Three sites for N(E) = 4 tr[ε_r G† ε_p G]

I model the exchange H + H₂ → H₂ + H in a hydrogen process gas by one reaction coordinate q, with reactants at q < 0 and products at q > 0. All internal motion is left out, so there is one open channel on each side. The coordinate mass is assumed to be the reduced mass of an H atom and an H₂ molecule, μ = 2m/3 with m = 1.008 amu. The numbers below belong to this model.

The quantity I want is the cumulative reaction probability N(E), the sum of all transmission probabilities from reactant to product channels at total energy E. With one channel it is the transmission probability. The claim to be shown is

N(E) = 4 tr[ε_r G† ε_p G],   G = (E − Ĥ + iε)⁻¹,   ε = ε_r + ε_p.

Here ε_r ≥ 0 absorbs on the reactant side and ε_p ≥ 0 on the product side. Both are diagonal on the grid and act on different sites.

1. The infinite chain and its answer

I put the coordinate on a chain with spacing d. The second difference replaces the second derivative, which gives

(Ĥψ)_n = (2t + V_n)ψ_n − t(ψ_{n+1} + ψ_{n−1}),   t = ħ²/(2μd²).

From here to the end of section 6 the chain is the system itself. The barrier sits on one site, number 2, with height V. Every other site has V_n = 0.

On free sites a wave e^{iθn} with 0 < θ < π travels to the right, and its energy obeys

E − 2t = −2t cos θ.

To get N(E) without any absorber I match waves. Counting n from the barrier site, I take

ψ_n = e^{iθn} + ρe^{−iθn} for n ≤ 0,   ψ_n = τe^{iθn} for n ≥ 0.

Both forms must agree at n = 0, so 1 + ρ = τ. With v = V/t, the equation on the barrier site is

(−2 cos θ − v)τ + e^{−iθ} + ρe^{iθ} + τe^{iθ} = 0.

Inserting ρ = τ − 1 leaves τ(2i sin θ − v) = 2i sin θ. The velocity is the same on both sides, hence

N(E) = |τ|² = 4 sin²θ / (v² + 4 sin²θ).   (A)

This is the target for the absorber formula.

2. An absorber that replaces half a chain

I keep sites 1, 2 and 3 and remove the rest. Suppose a source acts somewhere on the three sites. The retarded solution is then purely outgoing in both removed halves. To the left of site 1 it obeys ψ_0 = e^{iθ}ψ_1, and to the right of site 3 it obeys ψ_4 = e^{iθ}ψ_3.

In (E − Ĥ)ψ, site 1 contains the term +tψ_0. This term becomes +te^{iθ}ψ_1, and site 3 gains the same term. The removed halves are therefore replaced by adding

te^{iθ} = t cos θ + i t sin θ

to the first and last diagonal elements of E − Ĥ. The imaginary part is an absorber of strength t sin θ. The real part lowers the energy of the end site by t cos θ.

At the band centre, θ = π/2 and E = 2t, the real part vanishes and the absorber is the constant t. There the three-site model needs no energy shift:

ε_r = t on site 1,   ε_p = t on site 3.

Nothing has been approximated in this replacement. The 3 × 3 matrix G is the block of the infinite chain's retarded Green function on sites 1, 2 and 3.

3. Closed form at the band centre

With E = 2t the matrix to invert is

E − Ĥ + iε = t ×
[ i    1    0 ]
[ 1   −v    1 ]
[ 0    1    i ]

Its determinant is t³(v − 2i), and its inverse is

G = 1/[t(v − 2i)] ×
[ −(1 + iv)   −i        1      ]
[   −i        −1       −i      ]
[    1        −i    −(1 + iv)  ]

Each absorber occupies one site, so the trace has one term:

N = 4 tr[ε_r G† ε_p G] = 4t² |G_31|² = 4/(4 + v²).   (B)

Equation (A) at sin θ = 1 gives the same expression. The factor 4 is fixed by this comparison: for v = 0 the chain is free, |G_31|² = 1/(4t²), and N = 1.

Now numbers. I assume a spacing d = 0.1 Å and a barrier height V = 0.4 eV. Then

t = 0.311 eV,   E = 2t = 0.622 eV,   v = 1.29.

The Green function element that connects the two absorbers is

t G_31 = (v + 2i)/(v² + 4) = 0.227 + 0.354 i,

and N = 0.707.

4. The flux trace on the same three sites

The general starting point is the flux trace formula

N(E) = ½(2πħ)² tr[F δ(E − Ĥ) F δ(E − Ĥ)],   F = (i/ħ)[Ĥ, h],

where h is 1 on the product side of a dividing surface and 0 on the reactant side. I put the surface between sites 2 and 3. The flux operator then has two non-zero elements,

F_23 = −it/ħ,   F_32 = +it/ħ.

F acts on sites 2 and 3 alone, so the trace over the infinite chain needs δ(E − Ĥ) on these sites and nowhere else. That block is A/(2π), with

A = i(G − G†).

G is symmetric here, so A = −2 Im G is real and symmetric. The inverse in section 3 gives

tA_22 = 4/(v² + 4),   tA_33 = 2(v² + 2)/(v² + 4),   tA_23 = 2v/(v² + 4).

Multiplying out the trace leaves

N = t²(A_22 A_33 − A_23²) = [8(v² + 2) − 4v²]/(v² + 4)² = 4/(v² + 4).

This is (B) again. The flux trace, the absorber formula and wave matching agree for every v.

5. Why the two traces agree on any finite grid

The agreement in section 4 does not depend on having three sites. Let Ĥ be any Hermitian matrix, and let h be Hermitian with hε = εh = ε_p. This says that h is 1 on the product absorber and 0 on the reactant absorber. I also require that G exists.

From G⁻¹ − (G†)⁻¹ = 2iε follows

G − G† = −2i G†εG = −2i GεG†,

so that A = 2G†εG = 2GεG†. Next I define

S = 1 − 2i √ε G √ε.

Multiplying out S†S, the terms linear in G give −4√ε G†εG √ε and the quadratic term gives +4√ε G†εG √ε. Hence S†S = 1, and S is unitary. I write its blocks on the absorbing sites as S_rr, S_rp, S_pr and S_pp, with the final side first. The absorber formula is then

4 tr[ε_r G† ε_p G] = tr[S_pr† S_pr].

For the flux I write Ĥ = E − iε − (G†)⁻¹ where it stands to the left of h, and Ĥ = E + iε − G⁻¹ where it stands to the right. This gives

ħ G†FG = 2G†ε_pG + i(G†h − hG).

Let B = √ε (ħ G†FG) √ε. Its blocks are

B_rr = ½ S_pr† S_pr,
B_pp = −½ S_rp† S_rp,
B_rp = ½ S_pr† S_pp,   B_pr = B_rp†.

With A = 2GεG† in both places, the flux trace becomes

½ tr[ħF A ħF A] = 2 tr[B²]
= ½ { tr[(S_pr†S_pr)²] + tr[(S_rp†S_rp)²] + 2 tr[S_pr† S_pp S_pp† S_pr] }.

Unitarity supplies two relations:

S_pp S_pp† = 1 − S_pr S_pr†,   S_rp† S_rp = 1 − S_pp† S_pp.

The matrices S_pp S_pp† and S_pp† S_pp have the same eigenvalues, so the first two traces in the braces are equal. The third term equals 2 tr[S_pr†S_pr] − 2 tr[(S_pr†S_pr)²], and its second part cancels them. What remains is

½(2πħ)² tr[F (A/2π) F (A/2π)] = tr[S_pr†S_pr] = 4 tr[ε_r G† ε_p G].

This step has not used freedom from reflection. It is an identity for any absorbers that meet the condition on h. Freedom from reflection enters elsewhere: it makes A/(2π) the block of δ(E − Ĥ) for the infinite system. The general statement thus has two parts, an algebraic identity on the grid and a condition that ties the grid to the open system. Comparing the two traces on one grid cannot reveal a reflecting absorber, because they agree in either case.

6. Moving off the band centre

With the full end term te^{iθ}, the three-site model works throughout 0 < θ < π. The end elements of E − Ĥ + iε are then −te^{−iθ}, the middle one is −t(2 cos θ + v), and inversion gives

|G_31|² = 1/[t²(v² + 4 sin²θ)].

Both absorbers have strength t sin θ, so 4 tr[ε_r G† ε_p G] = 4t² sin²θ |G_31|² reproduces (A).

To see what reflection does, I now keep the constant absorber t and drop the real shift. Consider a free chain that ends on the right at n = 0 with this absorber. A wave e^{iθn} + re^{−iθn} must satisfy iψ_0 = ψ_1, where ψ_1 is the same wave continued by one site. This gives

r = −(e^{iθ} − i)/(e^{−iθ} − i),   |r|² = (1 − sin θ)/(1 + sin θ).

The reflection vanishes at θ = π/2 and at no other point of the band. With u = (E − 2t)/t = −2 cos θ, the three-site formula with constant absorbers is

N_c = 4 / { (1 + u²)[(u² − uv − 2)² + (u − v)²] },

while (A) reads N = (4 − u²)/(v² + 4 − u²). For the barrier of section 3:

u | E (eV) | |r|² | N from (A) | N_c
−1 | 0.311 | 0.0718 | 0.645 | 0.377
−1/2 | 0.467 | 0.0161 | 0.694 | 0.725
0 | 0.622 | 0 | 0.707 | 0.707
1/2 | 0.778 | 0.0161 | 0.694 | 0.504
1 | 0.933 | 0.0718 | 0.645 | 0.377

At u = −1/2 the reflecting absorbers make N too large, and at u = 1/2 they make it too small. The error has no fixed sign, so N_c is not a bound on N.

With rising energy, N_c crosses N from above at the band centre, where |r|² vanishes. Towards the upper band edge N_c climbs to 0.96, while N falls to zero. The curves show N from (A), N_c and the reflection |r|² of one absorber against u over the whole band, with v = 1.29 held fixed.

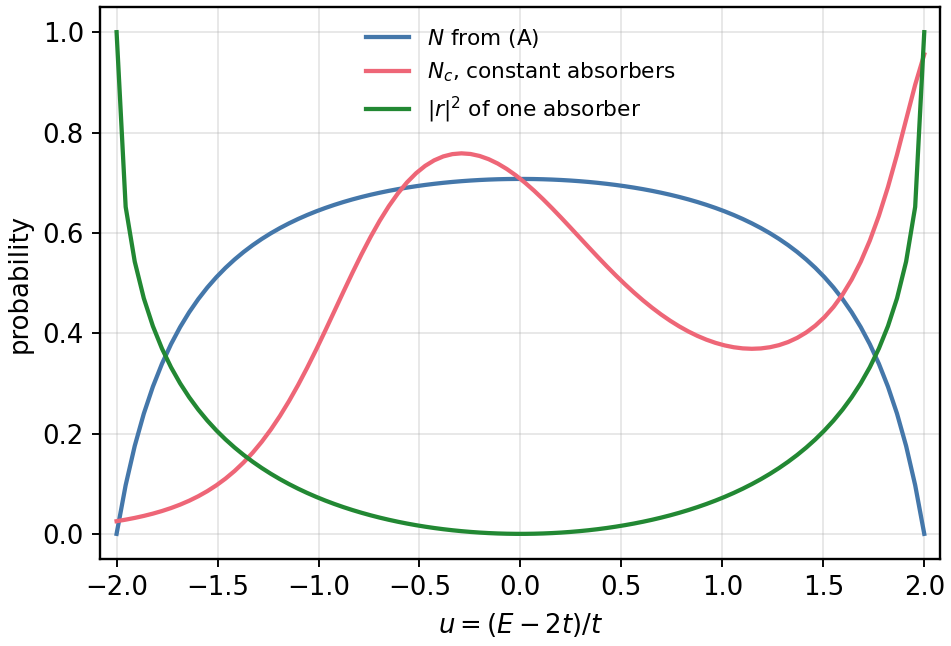

The free chain holds a trap. For v = 0 the constant absorbers give

N_c = 4/[4 + u²(u² − 1)²],

and the right answer is 1. At u = ±1 the formula returns 1 although each absorber reflects |r|² = 0.0718. Freedom from reflection is thus sufficient for the correct N, but a correct N at one energy does not prove it.

7. The same end sites on an Eckart barrier

The construction carries over to a longer grid without a new idea. I take the Eckart barrier

V(q) = V sech²(q/b)

with the same height V and an assumed width b = 0.2 Å. It is placed on 50 points with an assumed spacing a = 0.05 Å, symmetric about q = 0. The hopping energy is now t_a = ħ²/(2μa²) = 1.24 eV. Beyond the last points I set the potential to zero.

The matrix E − Ĥ + iε is tridiagonal. It has t_a beside the diagonal and E − 2t_a − V(q_n) on it, with t_a e^{iθ} added at both ends and cos θ = 1 − E/(2t_a). One corner element of its inverse gives

N_grid = 4t_a² sin²θ |G_{last,first}|².

By sections 2 and 5 this is exact for the infinite chain with the truncated barrier. For the continuous coordinate, Eckart's transmission formula for this barrier, with k = √(2μE)/ħ and 8μVb²/ħ² > 1, is

N_Eckart = sinh²(πkb) / { sinh²(πkb) + cosh²[(π/2)√(8μVb²/ħ² − 1)] }.

The two results at one energy below the barrier top and one above it are:

E (eV) | N_grid | N_Eckart
0.3 | 0.173 | 0.174
0.5 | 0.883 | 0.884

They differ by less than 0.02 at both energies. The absorbers contribute nothing to this difference, since they replace the free half-chains exactly. It comes from the finite spacing and from the barrier tails cut off at the ends of the grid.

Unitarity of S gives a separate check on the grid result, from the reactant end alone:

N_grid = 1 − |1 − 2i t_a sin θ G_{first,first}|².

At E = 0.3 eV the right-hand side is 0.173. The probability absorbed on the product side equals the probability missing from the reflected wave, as in the three-site model.